\section*{Question}

The quartic centrifugal distortion of a spherical top is written with a scalar and a tensor constant,
\begin{equation}\label{eq:H4}
H_4=-D_s\mathbf J^4-D_t\left[10(J_x^4+J_y^4+J_z^4)-6\mathbf J^4+2\mathbf J^2\right].
\end{equation}
How do $D_s$ and $D_t$ follow from the rotational constant and the harmonic frequencies of a tetrahedral XY$_4$ molecule? Why do Coriolis constants enter a centrifugal effect, what is the $2\mathbf J^2$ doing in a quartic operator, and what changes for octahedral XY$_6$? I would also like to see the numbers worked out for a model of CF$_4$.

\section*{Answer}

\subsection*{Premises and conventions}

Take an isolated molecule in a nondegenerate electronic state and in its vibrational ground state, in the Born--Oppenheimer approximation and without spin interactions. It performs small vibrations, all of nonzero frequency, about a tetrahedral or octahedral equilibrium. The body-fixed axes obey the Eckart conditions and lie along the three $S_4$ axes of XY$_4$ or the three fourfold axes of XY$_6$.

The angular momentum is dimensionless, with $[J_x,J_y]=-iJ_z$ and cyclic permutations for its body-fixed components. The operator $\mathbf J^2$ has the eigenvalue $J(J+1)$, and $\mathbf J^4=(\mathbf J^2)^2$.

Nucleus $i$ has mass $m_i$ and equilibrium position $\mathbf r_i$, measured from the centre of mass. Cubic symmetry makes the second moment of the masses a multiple of the unit matrix,
\begin{equation}\label{eq:moment}
\sum_i m_i\,\mathbf r_i\mathbf r_i^{T}=\frac I2\,\mathbf 1 ,
\end{equation}
where $I$ is the equilibrium moment of inertia about any axis. The displacement of nucleus $i$ is $\sum_k\mathbf l_{ik}Q_k/\sqrt{m_i}$. Here the $Q_k$ are normal coordinates, and the vectors $l_k=(\mathbf l_{1k},\mathbf l_{2k},\dots)$ are orthonormal. The harmonic potential is $\frac12\sum_k\lambda_kQ_k^2$. I write
\begin{equation}
B=\frac{\hbar^2}{2I},\qquad \omega_k=\hbar\sqrt{\lambda_k},
\end{equation}
so both are energies; division by $hc$ turns them into wavenumbers.

Under these premises the nuclear motion is governed by Watson's Hamiltonian for a nonlinear molecule,
\begin{equation}\label{eq:watson}
H=\frac{\hbar^2}{2}\sum_{\alpha\beta}(J_\alpha-\pi_\alpha)\mu_{\alpha\beta}(J_\beta-\pi_\beta)+\frac12\sum_kP_k^2+V-\frac{\hbar^2}{8}\operatorname{tr}\mu .
\end{equation}
The $P_k$ are conjugate to the $Q_k$, and $V$ is the potential energy. The vibrational angular momentum and the Coriolis constants are
\begin{equation}\label{eq:zeta}
\pi_\alpha=\frac1\hbar\sum_{kk'}\zeta^\alpha_{kk'}Q_kP_{k'},\qquad
\zeta^\alpha_{kk'}=\sum_i(\mathbf l_{ik}\times\mathbf l_{ik'})_\alpha .
\end{equation}
The matrix $\mu^{-1}$ agrees with the instantaneous inertia tensor through first order in the $Q_k$. If $a_k$ is the derivative of that tensor with respect to $Q_k$ at equilibrium, then
\begin{equation}
\mu=\frac{\mathbf 1}{I}-\frac1{I^2}\sum_ka_kQ_k+O(Q^2).
\end{equation}

\subsection*{1. Which term produces four powers of $J$}

Let $H_0$ be $B\mathbf J^2$ plus the harmonic oscillators, and treat the rest of \eqref{eq:watson} by perturbation theory. The small parameter is $\kappa=\sqrt{B/\omega}$, with $\omega$ a vibrational quantum. Orders are counted by increasing all nuclear masses in proportion, at fixed potential and fixed $J$. The ratio of a zero-point amplitude to a bond length is then of order $\kappa$, and in units of $\omega$ the perturbations are of three kinds:
\begin{itemize}
\item terms with two factors of $J_\alpha$ and $n\ge1$ factors of $Q_k$, of order $\kappa^{2+n}$;
\item Coriolis terms, with one factor of $J_\alpha$, of order $\kappa^2$ or higher;
\item terms without $J_\alpha$, including the anharmonicity, of order $\kappa$ or higher.
\end{itemize}
Since $\mathbf J^2$ commutes with $H$, the rotational energy cancels from every energy denominator, and the denominators are of order $\omega$. In a product of perturbations each factor of $J_\alpha$ therefore costs at least $\kappa^{3/2}$. The one term that reaches this bound is
\begin{equation}
H'=-\frac{\hbar^2}{2I^2}\sum_kQ_k\sum_{\alpha\beta}a_k^{\alpha\beta}J_\alpha J_\beta .
\end{equation}
Thus the quartic operator first appears at order $\omega\kappa^6=B^3/\omega^2$, where it comes from $H'$ taken twice. All results below refer to this order.

Terms of degree three or less in the $J_\alpha$ are fixed in form by symmetry. Both point groups act on the axial vector $\mathbf J$ as the rotation group of a cube, which has no invariant among spherical tensors of rank 1, 2 or 3. Such terms therefore reduce to a constant and a multiple of $\mathbf J^2$, and through order $\kappa^6$
\begin{equation}\label{eq:eff}
H_{\rm eff}=E_0+B_0\mathbf J^2+H_4 ,
\end{equation}
where $B_0$ is $B$ together with its corrections.

The operator $H'$ connects the ground state to the states with one quantum, with $|\langle1|Q_k|0\rangle|^2=\hbar/(2\sqrt{\lambda_k})$. Dividing by the excitation energy $\hbar\sqrt{\lambda_k}$ gives $1/(2\lambda_k)$, so the second-order operator is
\begin{equation}\label{eq:second}
H^{(2)}=-\frac{\hbar^4}{8I^4}\sum_k\frac1{\lambda_k}\Bigl(\sum_{\alpha\beta}a_k^{\alpha\beta}J_\alpha J_\beta\Bigr)^2 .
\end{equation}

\subsection*{2. Inertia derivatives as overlaps with strains}

Differentiating the inertia tensor $\sum_im_i(r_i^2\mathbf 1-\mathbf r_i\mathbf r_i^T)$ along mode $k$ gives
\begin{equation}\label{eq:ak}
a_k=\sum_i\sqrt{m_i}\left[2(\mathbf r_i\cdot\mathbf l_{ik})\mathbf 1-\mathbf r_i\mathbf l_{ik}^T-\mathbf l_{ik}\mathbf r_i^T\right].
\end{equation}
For a symmetric $3\times3$ matrix $e$, define the mass-weighted homogeneous strain $u(e)$ by
\begin{equation}
\mathbf u_i(e)=\sqrt{2m_i/I}\;e\,\mathbf r_i .
\end{equation}
By \eqref{eq:moment}, $u(e)\cdot u(e')=\operatorname{tr}(ee')$. The vector $u(e)$ is orthogonal to the translations because $\sum_im_i\mathbf r_i=0$. It is orthogonal to a rotation $\sqrt{m_i}A\mathbf r_i$, with $A$ antisymmetric, because $\operatorname{tr}(eA)=0$. Every strain therefore lies in the space of the vibrations.

Choose the orthonormal basis of symmetric matrices
\begin{equation}
\begin{gathered}
e_1=\frac{\mathbf 1}{\sqrt3},\qquad
e_a=\frac{\operatorname{diag}(-1,-1,2)}{\sqrt6},\qquad
e_b=\frac{\operatorname{diag}(1,-1,0)}{\sqrt2},\\
e_z=\frac{\hat{\mathbf x}\hat{\mathbf y}^T+\hat{\mathbf y}\hat{\mathbf x}^T}{\sqrt2},
\end{gathered}
\end{equation}
with $e_x$ and $e_y$ obtained from $e_z$ by cyclic permutation. Equation \eqref{eq:ak} gives
\begin{equation}
\operatorname{tr}(e\,a_k)=\sqrt{2I}\;l_k\cdot u(\mathbf 1\operatorname{tr}e-e).
\end{equation}
The matrix $\mathbf 1\operatorname{tr}e-e$ equals $2e_1$ for $e=e_1$, and $-e_s$ for each of the five traceless $e_s$. With the overlaps $c_{ks}=l_k\cdot u(e_s)$ it follows that
\begin{equation}
a_k=\sqrt{2I}\Bigl(2c_{k1}e_1-\sum_{s\ne1}c_{ks}e_s\Bigr).
\end{equation}
Insert this in \eqref{eq:second}, define $T_s=\sum_{\alpha\beta}e_s^{\alpha\beta}J_\alpha J_\beta$, and use $\hbar^6/(4I^3)=2B^3$:
\begin{equation}\label{eq:overlap}
H^{(2)}=-2B^3\sum_k\frac1{\omega_k^2}\Bigl(2c_{k1}T_1-\sum_{s\ne1}c_{ks}T_s\Bigr)^2 .
\end{equation}

\subsection*{3. Symmetry and the Coriolis constants}

In $T_d$ the strain $e_1$ has species $A_1$, the pair $e_a,e_b$ has species $E$, and the three shears $e_x,e_y,e_z$ have species $F_2$. The vibrations of XY$_4$ are $A_1$ ($\omega_1$), $E$ ($\omega_2$) and two sets $F_2$ ($\omega_3>\omega_4$). Choose the components of the degenerate modes to transform like those of the strains. By Schur's lemma an overlap then vanishes unless species and component agree, and it has the same value for every component.

The species $A_1$ and $E$ occur once, so these modes are the strains themselves, with overlap 1. Each shear is shared between the two $F_2$ modes:
\begin{equation}
u(e_z)=c_3\,l_{3z}+c_4\,l_{4z},\qquad c_3^2+c_4^2=1 .
\end{equation}
To identify $c_3$ and $c_4$, note that
\begin{equation}
\hat{\mathbf z}\times(e_b\mathbf r)=\frac{\hat{\mathbf z}\times(x,-y,0)}{\sqrt2}=\frac{(y,x,0)}{\sqrt2}=e_z\mathbf r .
\end{equation}
The cross product with $\hat{\mathbf z}$ thus turns the mode $l_{2b}=u(e_b)$ into the shear $u(e_z)$. By \eqref{eq:zeta}, for $t=3,4$,
\begin{equation}
\zeta_{2t}\equiv\zeta^z_{2b,tz}=\sum_i(\hat{\mathbf z}\times\mathbf l_{i,2b})\cdot\mathbf l_{i,tz}=u(e_z)\cdot l_{tz}=c_t .
\end{equation}
This fixes the convention for $\zeta_{2t}$ and proves $\zeta_{23}^2+\zeta_{24}^2=1$. The Coriolis constants enter because they equal the shear content of the two $F_2$ modes.

With $T_1=\mathbf J^2/\sqrt3$, equation \eqref{eq:overlap} becomes
\begin{equation}\label{eq:species}
H^{(2)}=-2B^3\left[\frac{4\mathbf J^4}{3\omega_1^2}+\frac{T_a^2+T_b^2}{\omega_2^2}+X\,(T_x^2+T_y^2+T_z^2)\right],
\end{equation}
where
\begin{equation}\label{eq:X}
X=\frac{\zeta_{23}^2}{\omega_3^2}+\frac{\zeta_{24}^2}{\omega_4^2}\qquad(\mathrm{XY}_4).
\end{equation}

For octahedral XY$_6$ the strains span $A_{1g}+E_g+F_{2g}$, and the vibrations span $A_{1g}+E_g+2F_{1u}+F_{2g}+F_{2u}$. Each strain species occurs once among the vibrations, so each nonzero overlap is 1. With $\omega_1$, $\omega_2$ and $\omega_5$ the quanta of $A_{1g}$, $E_g$ and $F_{2g}$, equation \eqref{eq:species} holds with
\begin{equation}\label{eq:X6}
X=\frac1{\omega_5^2}\qquad(\mathrm{XY}_6).
\end{equation}

\subsection*{4. The operator algebra}

Write $S=J_x^4+J_y^4+J_z^4$. The operators $T_1,T_a,T_b$ arise from $J_x^2,J_y^2,J_z^2$ by an orthogonal transformation, so their squares add up to $S$. Hence
\begin{equation}\label{eq:E}
T_a^2+T_b^2=S-\tfrac13\mathbf J^4 .
\end{equation}
For the shears, $T_z=(J_xJ_y+J_yJ_x)/\sqrt2$. Subtracting the square of the commutator, $[J_x,J_y]^2=-J_z^2$, from the square of the anticommutator gives
\begin{equation}
(J_xJ_y+J_yJ_x)^2=2\left(J_xJ_y^2J_x+J_yJ_x^2J_y\right)-J_z^2 .
\end{equation}
Half the sum over the three pairs of axes is
\begin{equation}\label{eq:F}
T_x^2+T_y^2+T_z^2=\sum_\alpha J_\alpha(\mathbf J^2-J_\alpha^2)J_\alpha-\tfrac12\mathbf J^2=\mathbf J^4-S-\tfrac12\mathbf J^2 .
\end{equation}

Next separate $S$ into its mean over the $2J+1$ rotational states and a traceless remainder. The three operators $J_\alpha^4$ have equal traces, so the mean is
\begin{equation}
\frac3{2J+1}\sum_{n=-J}^{J}n^4=\frac{J(J+1)\,[3J(J+1)-1]}5 .
\end{equation}
It follows that
\begin{equation}
\Omega=10S-6\mathbf J^4+2\mathbf J^2
\end{equation}
has zero trace for every $J$. That is the role of the $2\mathbf J^2$: it completes the removal of the scalar part. Being a cubic invariant of degree four without a scalar part, $\Omega$ is a tensor of rank 4.

Substituting $S=\frac1{10}\Omega+\frac35\mathbf J^4-\frac15\mathbf J^2$ in \eqref{eq:E} and \eqref{eq:F} gives
\begin{equation}
\begin{aligned}
T_a^2+T_b^2&=\tfrac4{15}\mathbf J^4+\tfrac1{10}\Omega-\tfrac15\mathbf J^2,\\
T_x^2+T_y^2+T_z^2&=\tfrac25\mathbf J^4-\tfrac1{10}\Omega-\tfrac3{10}\mathbf J^2 .
\end{aligned}
\end{equation}

\subsection*{5. Result}

Equation \eqref{eq:species} now reads
\begin{equation}
H^{(2)}=-D_s\mathbf J^4-D_t\Omega+\frac{B^3}5\left(\frac2{\omega_2^2}+3X\right)\mathbf J^2 .
\end{equation}
The last term is one of the corrections contained in $B_0$ in \eqref{eq:eff}. The first two are the operator \eqref{eq:H4}, with
\begin{equation}\label{eq:result}
\boxed{\;D_s=\frac{4B^3}{15}\left[\frac{10}{\omega_1^2}+\frac2{\omega_2^2}+3X\right],\qquad
D_t=\frac{B^3}5\left[\frac1{\omega_2^2}-X\right]\;}
\end{equation}
and $X$ from \eqref{eq:X} or \eqref{eq:X6}.

The constant $D_s$ is positive, and it lowers the mean energy of the states of given $J$ by $D_sJ^2(J+1)^2$. The constant $D_t$ measures the difference between the responses to $E$ strain and to shear, and it splits the states without moving their mean.

By the triangle rule a tensor of rank 4 vanishes for $J=0$ and $J=1$. For $J=2$, in the basis with $J_z=2,1,0,-1,-2$, the angular momentum matrices give
\begin{equation}
\Omega=\begin{pmatrix}6&0&0&0&30\\0&-24&0&0&0\\0&0&36&0&0\\0&0&0&-24&0\\30&0&0&0&6\end{pmatrix}.
\end{equation}
The corner block has the eigenvalues $6\pm30$, so $36$ occurs twice and $-24$ three times. The level splits into a doublet at $-36D_t$ and a triplet at $+24D_t$, separated by $60D_t$.

\subsection*{6. A model of CF$_4$}

Take a tetrahedral model with central mass $M=$ 12 amu for carbon and outer masses $m=$ 19 amu for fluorine. Assume the bond length $r=$ 1.3 \AA{} and the valence force field
\begin{equation}
V=\frac{f_r}2\sum_i\delta r_i^2+\frac{f_\theta}2\sum_{i<j}(r\,\delta\theta_{ij})^2 ,
\end{equation}
with assumed constants $f_r=$ 700 N/m for the four bonds and $f_\theta=$ 70 N/m for the six angles. The numbers that follow are those of this model.

The bond directions $\mathbf s_i$ are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$, and $I=8mr^2/3$. Let $\boldsymbol\rho_i$ be the displacement of outer atom $i$ relative to the central atom. Linearising the bond lengths and the cosines of the angles about $\cos\theta_{ij}=-1/3$ gives
\begin{equation}
\delta r_i=\mathbf s_i\cdot\boldsymbol\rho_i,\qquad
r\,\delta\theta_{ij}=-\frac3{2\sqrt2}\left[\mathbf s_i\cdot\boldsymbol\rho_j+\mathbf s_j\cdot\boldsymbol\rho_i+\frac{\delta r_i+\delta r_j}3\right].
\end{equation}
The strain $u(e_1)$ with amplitude $Q$ lengthens each bond by $Q/(2\sqrt m)$ and leaves the angles unchanged. The strain $u(e_b)$ leaves the bonds unchanged and gives $r\,\delta\theta=\pm Q\sqrt{3/(4m)}$ for four angles. Therefore
\begin{equation}
\lambda_1=f_r/m,\qquad \lambda_2=3f_\theta/m .
\end{equation}

For the $z$ components of $F_2$, let $p$ be the amplitude of $u(e_z)$. Let $q$ be that of the orthogonal unit vector in which the outer atoms move together along $z$ while the central atom recoils. This motion has $\boldsymbol\rho_i=\gamma q\,\hat{\mathbf z}/(2\sqrt m)$, with $\gamma^2=1+4m/M$. If $\sigma_i$ is the sign of the $z$ component of $\mathbf s_i$, then
\begin{equation}
\delta r_i=\sigma_i\,\frac{\sqrt2\,p+\gamma q}{\sqrt{12m}},\qquad
r\,\delta\theta_{ij}=\frac{\sigma_i+\sigma_j}2\,\frac{p-\sqrt2\,\gamma q}{\sqrt{3m}} .
\end{equation}
The matrix of second derivatives of $V$ with respect to $p$ and $q$ is
\begin{equation}
K=\frac1{3m}\begin{pmatrix}2(f_r+f_\theta)&\sqrt2\,\gamma(f_r-2f_\theta)\\ \sqrt2\,\gamma(f_r-2f_\theta)&\gamma^2(f_r+4f_\theta)\end{pmatrix}.
\end{equation}
Its eigenvalues are $\lambda_3$ and $\lambda_4$, and the first components of its unit eigenvectors are $\zeta_{23}$ and $\zeta_{24}$. The spectral decompositions of $K$ and $K^{-1}$, with $\det K=2\gamma^2f_rf_\theta/m^2$, give
\begin{equation}
\zeta_{23}^2=\frac{K_{11}-\lambda_4}{\lambda_3-\lambda_4},\qquad
X=\frac{(K^{-1})_{11}}{\hbar^2}=\frac m{\hbar^2}\left(\frac2{3f_r}+\frac1{6f_\theta}\right).
\end{equation}
Equation \eqref{eq:result} then reduces to
\begin{equation}
D_s=\frac{mB^3}{\hbar^2}\left(\frac{16}{5f_r}+\frac{14}{45f_\theta}\right),\qquad
D_t=\frac{mB^3}{30\hbar^2}\left(\frac1{f_\theta}-\frac4{f_r}\right).
\end{equation}
The central mass has dropped out of both constants, and $D_t$ is positive when $f_r>4f_\theta$, as it is for the assumed values. These values give:

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Model value\\
\hline
$B/hc$ & 0.197 cm$^{-1}$\\
$\omega_1/hc$ & 791 cm$^{-1}$\\
$\omega_2/hc$ & 433 cm$^{-1}$\\
$\omega_3/hc$ & 1535 cm$^{-1}$\\
$\omega_4/hc$ & 493 cm$^{-1}$\\
$\zeta_{23}^2$ & 0.102\\
$\zeta_{24}^2$ & 0.898\\
$D_s/h$ & 2.31 kHz\\
$D_t/h$ & 73.2 Hz\\
\hline
\end{tabular}
\end{center}

The expansion parameter, formed with the lowest quantum $\omega_2$, is $\kappa=$ 0.0213. In the $J=2$ level of the model, the scalar term lowers the mean by $36D_s/h=$ 83.1 kHz, and the tensor term places the doublet $60D_t/h=$ 4.39 kHz below the triplet.

How does the tensor splitting depend on the stiffness of the angles? The plot shows $D_t/h$ against $f_\theta$, together with the $E$-strain and shear terms of \eqref{eq:result} whose difference it is, at fixed $f_r=$ 700 N/m, $r=$ 1.3 \AA{} and $m=$ 19 amu. For soft angles, as at the model's $f_\theta=$ 70 N/m, the $E$ term is the larger, but it falls faster and meets the shear term at $f_\theta=f_r/4=$ 175 N/m, where $D_t$ changes sign and the doublet and triplet of $J=2$ exchange places.

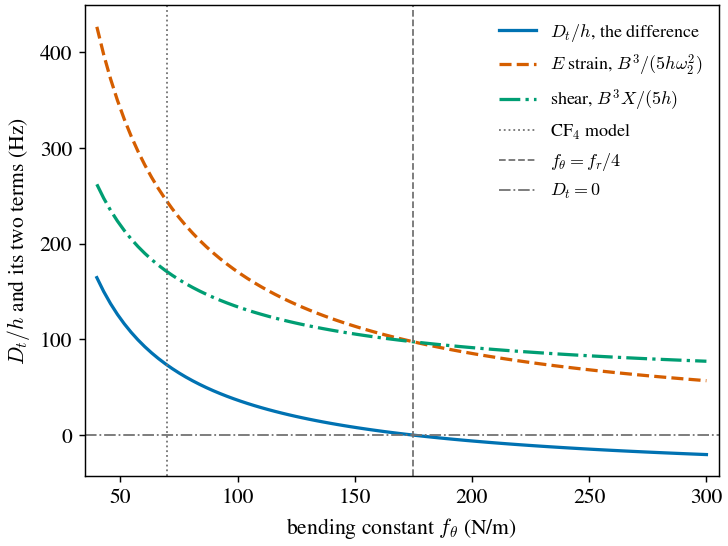

